# Capillary pull-in of a pair of lines: the narrow-gap assumption

## 1. Model and leading-order limit

Two equal resist lines of width $W$ and height $H$ stand a gap $S$ apart. Rinse liquid of surface tension $\gamma$ fills the gap to the top, and the outer faces are dry. The premises are:

- The lines are long and deform in plane strain. Forces are per unit length of line.
- Each line is a linear elastic Euler–Bernoulli cantilever of small slope, clamped to a rigid substrate. Its bending stiffness is $D=EW^3/[12(1-\nu^2)]$, with Young's modulus $E$ and Poisson's ratio $\nu$.
- The liquid is at rest and weightless, so its pressure is uniform and the meniscus is a circular arc. The suction $p$ is ambient pressure minus liquid pressure.
- The meniscus meets each inner face at its top edge, at a contact angle $\theta$ measured through the liquid, with $0\le\theta<\pi/2$.
- The lines bend symmetrically. The deflection $w(z)$ at height $z$ is positive toward the gap. The tip deflection is $\delta=w(H)$ and the tip slope is $\varphi=w'(H)$.
- **The gap is narrow:** $\varepsilon=S/H\to0$. This is the assumption examined below.

Under the suction $p$ and a tip force $f$ directed toward the gap, moment balance reads

$$Dw''=\tfrac12p(H-z)^2+f(H-z),\qquad w(0)=w'(0)=0 .$$

Integration gives

$$\delta=\frac{pH^4}{8D}+\frac{fH^3}{3D},\qquad \varphi=\frac{pH^3}{6D}+\frac{fH^2}{2D}. \tag{1}$$

In the narrow-gap limit, $f$ is dropped and $p$ is the Laplace pressure between upright walls separated by the tip gap, $p=2\gamma\cos\theta/(S-2\delta)$. Then

$$\delta\,(S-2\delta)=\frac{\gamma\cos\theta\,H^4}{4D}.$$

The left side has its maximum, $S^2/8$, at $\delta=S/4$. As $H$ grows, the two roots merge there, and taller lines have no equilibrium with an open gap. This is pull-in. Its critical height at leading order is $H_0$, with

$$H_0^4=\frac{DS^2}{2\gamma\cos\theta}=\frac{EW^3S^2}{24(1-\nu^2)\,\gamma\cos\theta}. \tag{2}$$

## 2. Where the assumption enters

It enters the capillary load in two places. Write $t=\tan\theta$.

**Wall tilt.** Each wall leans inward by $\varphi$ at its top. The meniscus leaves the wall at the angle $\theta$, hence at $\theta-\varphi$ from the downward vertical. An arc of radius $r$ with these end tangents spans a width $2r\cos(\theta-\varphi)$. Setting this equal to the tip gap and using the Young–Laplace law $p=\gamma/r$ gives

$$p=\frac{2\gamma\cos(\theta-\varphi)}{S-2\delta}. \tag{3}$$

With $f=0$, Eq. (1) gives $\varphi=4\delta/(3H)$, which is $\varepsilon/3$ at $\delta=S/4$. To first order, tilt therefore raises the suction at the fixed deflection $\delta=S/4$ by the fraction $\varphi t=\varepsilon t/3$.

**Contact-line force.** Take the meniscus to pull on the top edge with a force $\gamma$ along its own tangent. The component normal to the wall points into the gap:

$$f=\gamma\sin\theta . \tag{4}$$

By Eq. (1), its share of the tip deflection relative to that of the suction is $8f/(3pH)$. To first order this is $\tfrac43t(S-2\delta)/H$, or $2\varepsilon t/3$ at $\delta=S/4$.

Both effects are of first order in $\varepsilon$, so they must be restored together.

**Terms of second order.** Define the load parameter

$$\lambda=\left(\frac{H}{H_0}\right)^4=\frac{2\gamma\cos\theta\,H^4}{DS^2},$$

which is of order one at pull-in. The component of the pull along the wall, $\gamma\cos\theta$, acts in two ways:

- As an axial load it enters the bending equation through $\gamma\cos\theta\,H^2/D=\lambda\varepsilon^2/2$.
- Applied at $W/2$ from the mid-plane, it exerts an edge moment $M=\tfrac12\gamma W\cos\theta$. This moves the tip by $MH^2/(2D)=\lambda\varepsilon^2W/8$.

At fixed $W/S$, both change $\delta/S$ at order $\varepsilon^2$. They are left out from here on.

## 3. The first correction

Put $u=\delta/S$ and insert Eqs. (3) and (4) into Eq. (1). Eliminating $p$ between the two parts of Eq. (1) gives $\varphi=4\delta/(3H)+fH^2/(18D)$. Equilibrium then requires

$$u=\frac{\lambda\,(\cos\varphi+t\sin\varphi)}{8(1-2u)}+\frac{\lambda\varepsilon t}{6},\qquad \varphi=\frac43\varepsilon u+\frac{\lambda\varepsilon^2t}{36}. \tag{5}$$

Rearrange the first relation:

$$\lambda=\frac{8u(1-2u)}{\cos\varphi+t\sin\varphi+\tfrac43\varepsilon t(1-2u)} .$$

To first order, $\cos\varphi+t\sin\varphi=1+\tfrac43\varepsilon tu$. Also, $\varepsilon$ may be replaced by $\varepsilon_0=S/H_0$, since near pull-in the two differ at second order. Hence

$$\lambda(u)=8u(1-2u)\left[1-\tfrac43\varepsilon_0t\,(1-u)\right]+O(\varepsilon_0^2). \tag{6}$$

Pull-in is the maximum of $\lambda(u)$. To first order, the condition $d\ln\lambda/du=0$ is

$$\frac1u-\frac{2}{1-2u}+\frac43\varepsilon_0t=0 .$$

Near $u=1/4$ the first two terms equal $-32(u-\tfrac14)$, so

$$u_c=\frac14+\frac{\varepsilon_0t}{24}. \tag{7}$$

The factor $8u(1-2u)$ is stationary at $u=1/4$, so this displacement does not change the maximum value at first order. Evaluating Eq. (6) at $u=1/4$ gives

$$\lambda_c=1-\varepsilon_0t .$$

Take the fourth root and multiply by $H_0$:

$$\boxed{H_c=H_0-\frac S4\tan\theta+O(\varepsilon_0^2H_0)} \tag{8}$$

This holds under the other premises of Section 1, for $\varepsilon_0\ll1$ and $\varepsilon_0t\ll1$ at fixed $W/S$.

The first-order lowering $\Delta H=\tfrac14S\tan\theta$ is independent of $E$, $\nu$, $W$ and $\gamma$. One third of it comes from wall tilt and two thirds from the contact-line force. It vanishes at $\theta=0$.

## 4. Size for a model of HSQ lines in isopropanol

Take hydrogen silsesquioxane (HSQ) lines with $W$ = 15 nm and $S$ = 20 nm. For the resist, assume $E$ = 10 GPa and $\nu$ = 0.25. For the isopropanol rinse, assume $\gamma$ = 0.02 N/m and $\theta$ = 20°. These four values are assumed parameters, and the results belong to the model.

Equation (2) gives $H_0$ = 75.2 nm. Then $\varepsilon_0$ = 0.266 and $\varepsilon_0t$ = 0.097. At leading order the tip slope at pull-in is 5.1°.

To first order:

- The critical height falls by 1.82 nm, or 2.4 %, to 73.3 nm.
- Tilt contributes 0.61 nm of this, and the contact-line force contributes 1.21 nm.
- Each tip has moved 5.08 nm at pull-in, against $S/4$ = 5.00 nm.

The expansion can be checked by finding numerically the largest $H$ for which Eq. (5) has a solution. The table does this for the angle above and for two further assumed angles.

| $\theta$ | $H_0$ (nm) | $\Delta H$, Eq. (8) (nm) | $\Delta H$, Eq. (5) (nm) | $\Delta H/H_0$, Eq. (8) (%) |
|---|---|---|---|---|
| 10° | 74.3 | 0.88 | 0.79 | 1.2 |
| 20° | 75.2 | 1.82 | 1.68 | 2.4 |
| 40° | 79.1 | 4.20 | 3.81 | 5.3 |

In each row the two shifts differ by less than a sixth of the first-order value. This difference is not the full second-order correction, because Eq. (5) omits the axial load and the edge moment.

At $\lambda=1$ the edge moment adds the fraction $\varepsilon_0^2W/(2S)$ to the deflection $S/4$. For $\theta$ = 20° this is 0.027, against 0.097 for the retained terms. The retained terms are the larger when $\tan\theta>W/(2H_0)$, which all three rows satisfy.

## 5. Consequences

**Modulus inferred from collapse.** Equation (2) makes $E$ proportional to the fourth power of the critical height. Inserting $H_c$ in place of $H_0$ therefore returns $\lambda_cE$. For the model at $\theta$ = 20°, the inferred modulus is too low by 9.7 % at first order.

**Scaling.** The relative correction is $\varepsilon_0t/4$, with

$$\varepsilon_0^4=\frac{24(1-\nu^2)\,\gamma\cos\theta\,S^2}{EW^3}.$$

At fixed $S/W$ it grows as $W^{-1/4}$. Halving both width and gap multiplies it by 1.19.

**Least favourable contact angle.** Equation (2) has its lowest critical height at $\theta=0$; call this height $H_*$. For $\theta$ of order $S/H_*$, in radians, Eq. (8) expands to

$$\frac{H_c(\theta)-H_c(0)}{H_*}=\frac{\theta^2}{8}-\frac{S}{4H_*}\,\theta+\dots$$

The remainder in Eq. (8) is smooth in $\theta$, so its change over this range is of third order. The minimum of $H_c$ therefore moves from zero to $\theta=S/H_*$ at leading order, which is 15° in the model.

At which contact angle do the lines pull in most easily? The plot shows the critical height against $\theta$ for $W$ = 15 nm, $S$ = 20 nm, $E$ = 10 GPa, $\nu$ = 0.25 and $\gamma$ = 0.02 N/m. The leading-order height $H_0$ rises steadily from $\theta=0$, whereas Eq. (8) and the numerical solution of Eq. (5) both fall at first and pass through a shallow minimum near $\theta=S/H_*$.

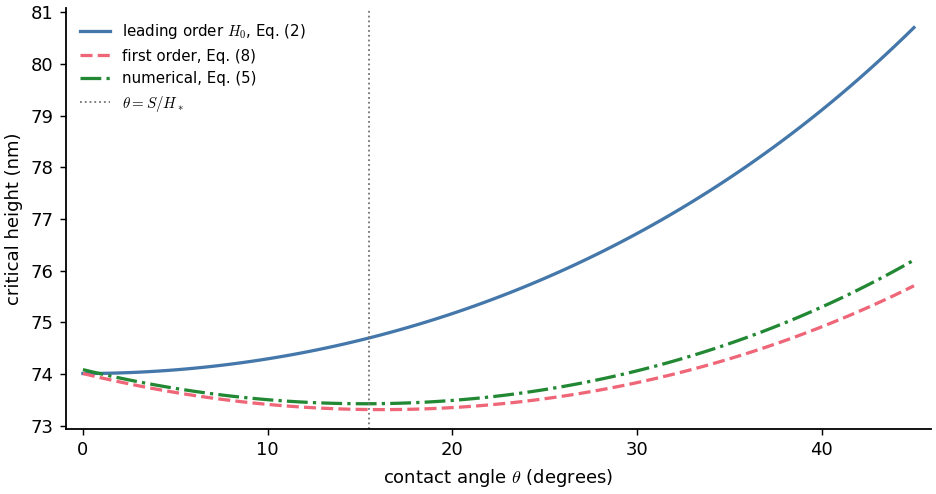

